\section{Centre intensity of a circular contact hole in coherent imaging}

A clear round hole in an opaque mask is imaged by a projection lens onto the wafer. The aim is the intensity at the centre of the image, relative to the intensity that a fully clear mask would give. With hole diameter $d$ at wafer scale, numerical aperture $\mathrm{NA}$ and vacuum wavelength $\lambda$, the result is
\begin{equation}
I(0)=\left[1-J_0(x)\right]^2,\qquad x=\frac{\pi\,\mathrm{NA}\,d}{\lambda},
\label{eq:goal}
\end{equation}
where $J_0$ is the Bessel function of the first kind of order zero. For $x\to0$ this becomes a fourth-power law in the diameter.

\subsection{Premises and conventions}

\begin{enumerate}
\item \textbf{Illumination.} One monochromatic plane wave falls on the mask at normal incidence. The field at the mask is therefore coherent and has uniform amplitude and phase.
\item \textbf{Mask.} The mask is thin: the field behind it is the incident field times a transmission $t(\mathbf r)$, with $t=1$ inside the hole and $t=0$ outside.
\item \textbf{Lens.} The field is treated as a scalar. The lens is free of aberrations, the wafer is in focus, and the pupil transmits every accepted plane wave with the same weight.
\item \textbf{Image.} The intensity is $I=|E|^2$ for the field $E$ in the image plane, without reflections from a resist or film stack.
\end{enumerate}

All lengths are at wafer scale, which means that mask dimensions have been divided by the reduction ratio of the lens. The image axes are oriented so that the inversion by the lens drops out. The Fourier transform and its inverse are
\begin{equation}
\tilde t(\mathbf f)=\int t(\mathbf r)\,e^{-2\pi i\,\mathbf f\cdot\mathbf r}\,d^2r,\qquad
t(\mathbf r)=\int \tilde t(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot\mathbf r}\,d^2f .
\label{eq:ft}
\end{equation}

In an image medium of refractive index $n$, a plane wave at angle $\theta$ to the axis has lateral spatial frequency $f=n\sin\theta/\lambda$. The lens accepts waves with $n\sin\theta\le\mathrm{NA}$. The pupil is thus a disc in frequency space, with radius
\begin{equation}
\nu=\frac{\mathrm{NA}}{\lambda}.
\label{eq:nu}
\end{equation}
The image field is the sum of the accepted waves:
\begin{equation}
E(\mathbf r)=\int_{|\mathbf f|\le\nu}\tilde t(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot\mathbf r}\,d^2f .
\label{eq:image}
\end{equation}

This fixes the normalisation. A fully clear mask has $t=1$ everywhere, so $\tilde t(\mathbf f)=\delta(\mathbf f)$. That single component lies at the centre of the pupil, and \eqref{eq:image} gives $E=1$ and $I=1$. Intensities computed from \eqref{eq:image} are therefore already relative to the open field.

\subsection{Three Bessel relations}

The derivation needs the series
\begin{equation}
J_0(u)=\sum_{k=0}^{\infty}\frac{(-1)^k}{(k!)^2}\left(\frac u2\right)^{2k},\qquad
J_1(u)=\sum_{k=0}^{\infty}\frac{(-1)^k}{k!\,(k+1)!}\left(\frac u2\right)^{2k+1}.
\label{eq:series}
\end{equation}
Both converge for every $u$ and may be differentiated term by term.

\textbf{First relation.} Differentiating the series for $J_0$ removes the constant term. The term with index $k\ge1$ becomes $(-1)^k(u/2)^{2k-1}/[k!\,(k-1)!]$. Setting $k=j+1$ turns the sum into minus the series for $J_1$, so
\begin{equation}
J_0'(u)=-J_1(u).
\label{eq:rel1}
\end{equation}

\textbf{Second relation.} The product $uJ_1(u)$ has terms $2(-1)^k(u/2)^{2k+2}/[k!\,(k+1)!]$. The derivative of such a term is $2(-1)^k(u/2)^{2k+1}/(k!)^2$, which is $u$ times the corresponding term of $J_0$. Hence
\begin{equation}
\frac{d}{du}\left[u\,J_1(u)\right]=u\,J_0(u).
\label{eq:rel2}
\end{equation}

\textbf{Third relation.} Consider the average of $e^{-iu\cos\varphi}$ over a full turn of $\varphi$. In the expansion of the exponential, odd powers of $\cos\varphi$ average to zero. For even powers, write $\cos\varphi=(e^{i\varphi}+e^{-i\varphi})/2$ and keep the constant term of the binomial expansion; the average of $\cos^{2k}\varphi$ is $(2k)!/[4^k(k!)^2]$. The factor $(2k)!$ cancels that of the exponential series, leaving the series for $J_0$:
\begin{equation}
\frac1{2\pi}\int_0^{2\pi}e^{-iu\cos\varphi}\,d\varphi=J_0(u).
\label{eq:rel3}
\end{equation}

\subsection{Spectrum of the hole}

Let $a=d/2$ be the hole radius. In polar coordinates, with $\varphi$ measured from the direction of $\mathbf f$, the transform \eqref{eq:ft} reads
\begin{equation}
\tilde t(f)=\int_0^a r\,dr\int_0^{2\pi}e^{-2\pi i f r\cos\varphi}\,d\varphi
=2\pi\int_0^a J_0(2\pi f r)\,r\,dr ,
\end{equation}
where the angular integral follows from \eqref{eq:rel3}. Substitute $u=2\pi f r$ and use \eqref{eq:rel2}:
\begin{equation}
\tilde t(f)=\frac{1}{2\pi f^2}\int_0^{2\pi a f}u\,J_0(u)\,du
=\frac{1}{2\pi f^2}\,(2\pi a f)\,J_1(2\pi a f)
=\frac{a\,J_1(2\pi a f)}{f}.
\label{eq:spectrum}
\end{equation}
For $f\to0$, $J_1(u)\to u/2$ gives $\tilde t(0)=\pi a^2$. This is the hole area, as the definition of the transform requires.

\subsection{Field and intensity at the centre}

At $\mathbf r=0$ the exponential in \eqref{eq:image} equals one. The spectrum depends on $f=|\mathbf f|$ alone, so the area element integrates to $2\pi f\,df$. Its factor $f$ cancels the denominator of \eqref{eq:spectrum}:
\begin{equation}
E(0)=\int_0^\nu \frac{a\,J_1(2\pi a f)}{f}\,2\pi f\,df
=2\pi a\int_0^\nu J_1(2\pi a f)\,df .
\end{equation}
With $u=2\pi a f$, $du=2\pi a\,df$, the upper limit becomes
\begin{equation}
x=2\pi a\nu=\frac{\pi\,\mathrm{NA}\,d}{\lambda}.
\end{equation}
The relation \eqref{eq:rel1} and $J_0(0)=1$ then give
\begin{equation}
E(0)=\int_0^x J_1(u)\,du=1-J_0(x).
\label{eq:field}
\end{equation}
The field is real, and its square is
\begin{equation}
\boxed{\,I(0)=\left[1-J_0\!\left(\frac{\pi\,\mathrm{NA}\,d}{\lambda}\right)\right]^2\,}
\label{eq:result}
\end{equation}

Two consequences follow. First, $J_0(x)\to0$ as $x\to\infty$, so the centre of a very wide hole approaches the open-field intensity, in agreement with the normalisation. Second, the derivative
\begin{equation}
\frac{dI(0)}{dx}=2\left[1-J_0(x)\right]J_1(x)
\end{equation}
shows where the intensity rises. By \eqref{eq:rel3}, $J_0(x)$ is an average of $\cos(x\cos\varphi)$ and is less than one for $x>0$, so the bracket is positive. The intensity therefore rises with diameter until $J_1$ reaches its first positive zero, at $x=3.832$. There the centre reaches $1.97$ times the open-field intensity: diffraction makes it brighter than a clear mask would.

\subsection{The fourth-power law and its error}

For small $x$, the series \eqref{eq:series} starts as $J_0(x)=1-x^2/4+\dots$. The centre field tends to $x^2/4$, and the intensity to
\begin{equation}
I_4=\frac{x^4}{16}=\frac1{16}\left(\frac{\pi\,\mathrm{NA}\,d}{\lambda}\right)^4 .
\label{eq:fourth}
\end{equation}

To turn ``small'' into a number, bound the error. For $u\ge0$, integrate $\cos u\le1$ from zero to obtain $\sin u\le u$. Further integrations give in turn $1-\cos u\le u^2/2$, then $\sin u\ge u-u^3/6$, and then $1-\cos u\ge u^2/2-u^4/24$. The two bounds on $1-\cos u$ are even in $u$, so they hold for all real $u$:
\begin{equation}
\frac{u^2}2-\frac{u^4}{24}\le 1-\cos u\le\frac{u^2}2 .
\end{equation}
Set $u=x\cos\varphi$ and average over $\varphi$. The averages of $\cos^2\varphi$ and $\cos^4\varphi$ are $1/2$ and $3/8$, and the average of $\cos(x\cos\varphi)$ is $J_0(x)$. Therefore
\begin{equation}
\frac{x^2}4\left(1-\frac{x^2}{16}\right)\le 1-J_0(x)\le\frac{x^2}4 .
\end{equation}
For $0<x\le4$ all three parts are non-negative and can be squared:
\begin{equation}
\left(1-\frac{x^2}{16}\right)^2\le\frac{I(0)}{I_4}\le1 .
\label{eq:bound}
\end{equation}
The fourth-power law thus never underestimates the centre intensity in this range. To keep $I(0)/I_4$ at or above $1-\varepsilon$, with $0<\varepsilon<1$, it is sufficient that the left side of \eqref{eq:bound} be at least $1-\varepsilon$. Solving for $x$ gives
\begin{equation}
x\le x_\varepsilon=4\sqrt{1-\sqrt{1-\varepsilon}} .
\label{eq:xeps}
\end{equation}

\subsection{Why the power is four}

The hole area supplies a factor $d^2$. The second factor $d^2$ comes from the finite pupil, as a balance of integrated squared fields shows. Directly behind the mask this integral is
\begin{equation}
Q_0=\int|t|^2\,d^2r=\pi a^2 .
\end{equation}
By Parseval's theorem, the same integral over the image equals the integral of $|\tilde t|^2$ over the pupil. For a small hole, $\tilde t$ is nearly constant there and equal to $\pi a^2$, so to leading order
\begin{equation}
Q=(\pi a^2)^2\,\pi\nu^2,\qquad
\frac{Q}{Q_0}=\pi a^2\,\pi\nu^2=\frac{x^2}{4}.
\label{eq:share}
\end{equation}
A smaller hole spreads its spectrum more widely, and the pupil passes a share that falls as $d^2$. The shape of the image no longer depends on $d$ in this limit: with a constant spectrum, \eqref{eq:image} gives the same function of position, multiplied by $\pi a^2$. The centre intensity is consequently proportional to $Q$, which is the product of $Q_0\propto d^2$ and a share $\propto d^2$.

\subsection{Sensitivity to the hole diameter}

At any diameter, the response to a small fractional change in $d$ is described by the local exponent
\begin{equation}
p=\frac{d\ln I(0)}{d\ln d}=x\,\frac{d}{dx}\,2\ln\left[1-J_0(x)\right]
=\frac{2x\,J_1(x)}{1-J_0(x)} .
\label{eq:p}
\end{equation}
The step from $d$ to $x$ uses their proportionality at fixed $\mathrm{NA}$ and $\lambda$. For $x\to0$, inserting $J_1(x)\to x/2$ and $1-J_0(x)\to x^2/4$ gives $p\to4$, as the fourth-power law demands. To first order, a diameter change $\Delta d$ changes the intensity by the fraction $p\,\Delta d/d$.

\subsection{Numerical illustration: a contact hole at the KrF wavelength}

Take a hole with $d=200$ nm at wafer scale, $\lambda=248$ nm and $\mathrm{NA}=0.80$, under the premises listed above. The argument of the Bessel function is
\begin{equation}
x=\frac{\pi\times0.80\times200}{248}=2.027.
\end{equation}
With $J_0(x)=0.2084$, the centre field is $0.7916$ of the open-field value, and
\begin{equation}
I(0)=0.627.
\end{equation}
The fourth-power law gives $I_4=1.05$ instead. It would place the centre above the open-field intensity, whereas \eqref{eq:result} places it below. The ratio $I(0)/I_4=0.594$ respects the lower bound $0.552$ from \eqref{eq:bound}.

For a permitted fractional error $\varepsilon=0.1$ of the law, \eqref{eq:xeps} gives $x_\varepsilon=0.906$. This corresponds to a diameter of $89.4$ nm at the same wavelength and aperture. The law meets the chosen tolerance for holes up to that size, and the present hole is larger.

The full result \eqref{eq:result} is compared with the fourth-power law \eqref{eq:fourth} over a range of hole diameters, at fixed $\lambda=248$ nm and $\mathrm{NA}=0.80$. On logarithmic axes the two curves nearly coincide for small holes and separate visibly beyond the diameter set by $x_\varepsilon$. The law keeps rising past the open-field intensity as a straight line, whereas the full result turns over at $d=378$ nm.

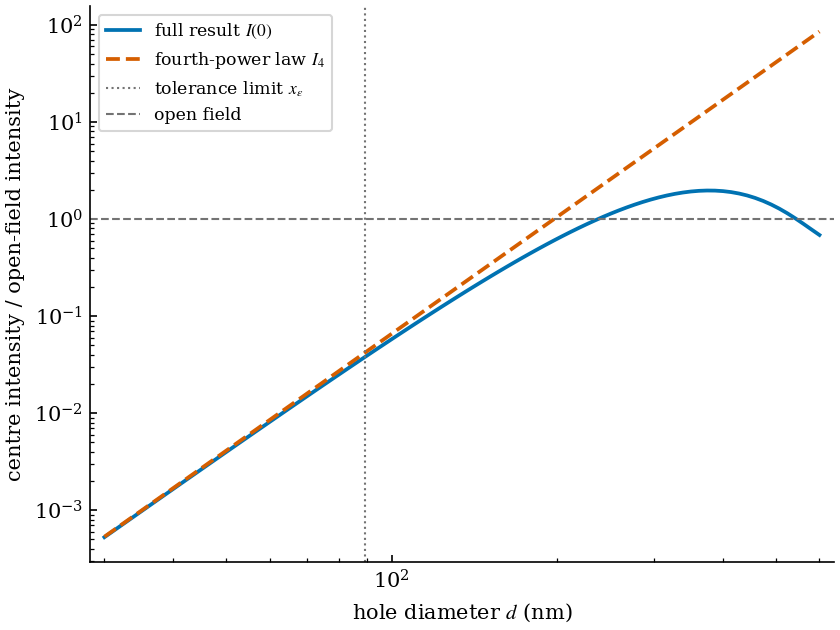

The local exponent at $d=200$ nm is $p=2.94$, less than four. If the diameter grows by $2$ nm, the centre intensity rises by $2.94$ percent to first order. Halving the diameter to $100$ nm lowers the centre intensity to $0.0580$, a reduction by a factor of $10.8$. The fourth-power law would predict a factor of 16. To restore the centre of the smaller hole to the intensity of the larger one, the incident intensity must rise by the factor $10.8$, because the image intensity is proportional to it.